You can get both from this plot: the number is how many independent directions curve downward at your point, and the decision is which way to climb towards the saddle. The surface is a two-dimensional model, a curved double well. The dimer is a pair of close points whose connecting line picks out a direction. Its centre stays put here; only the angle $\phi$ changes.

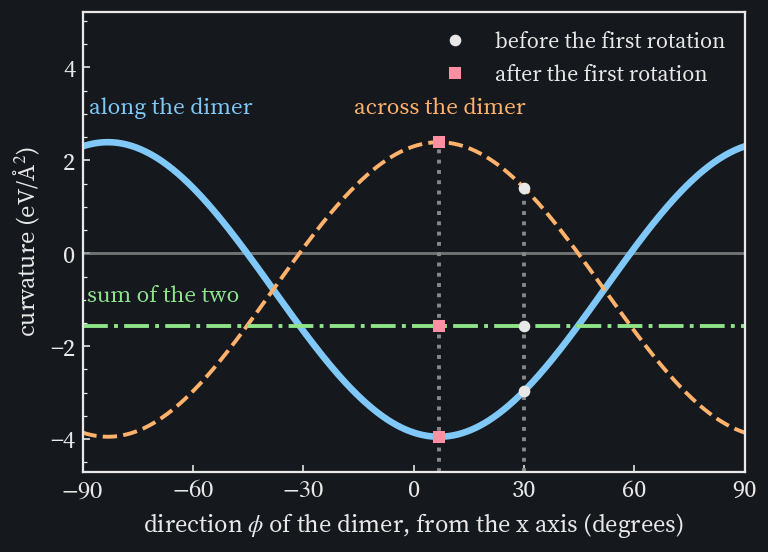

Take the curves one at a time.

**1. Blue: one direction.** Each height is the energy's curvature along the dimer. At the lower white dot it is about $-3$ eV/Å$^2$, so the energy bends downward along that line. You now know that at least one downward-curving direction exists, but not yet the steepest-bending one.

**2. Orange: the perpendicular direction.** Now look to the right of the white dots, between the place where orange drops through zero and the place where blue rises through it. In that window both curves are negative. Two perpendicular directions bend downward, so are there two independent unstable directions? Hold that question for one more curve.

**3. Green: the constraint.** The sum doesn't change with angle, because it is the trace of the matrix of second derivatives. Turning the dimer only shares out a fixed total, about $-1.6$ eV/Å$^2$. Where blue and orange cross, each must hold half:

$$\frac{-1.6}{2}=-0.8\ \text{eV/Å}^2$$

Check that against the crossing inside your window. Both are negative there because an equal split of a negative total has to be.

**4. Pink: the count.** Follow the first rotation from white to pink. Blue reaches its minimum, about $-3.9$, so orange must be at its maximum:

$$-1.6-(-3.9)=+2.3\ \text{eV/Å}^2$$

The upper pink square agrees within reading error. These two extremes are the principal curvatures (the eigenvalues of that matrix), and it is their signs you count: one negative, one positive. So there is **one** independent unstable direction, even though a whole range of angles gives negative curvature. In the window, both perpendicular lines simply contain enough of that one direction to bend downward.

**5. The decision.** Drop down the dotted line from the pink squares to read the angle to use. Split the force into a part along that direction and a part across it. Reverse the first and keep the second, then move the dimer's centre: you climb along the unstable direction and relax across it. After the move, rotate again, since the curvatures change with position.

One rotation finds the minimum here because a plane contains every direction there is. With more coordinates, one turn finds only the best direction in the plane you turned in, so you may need several before you move.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
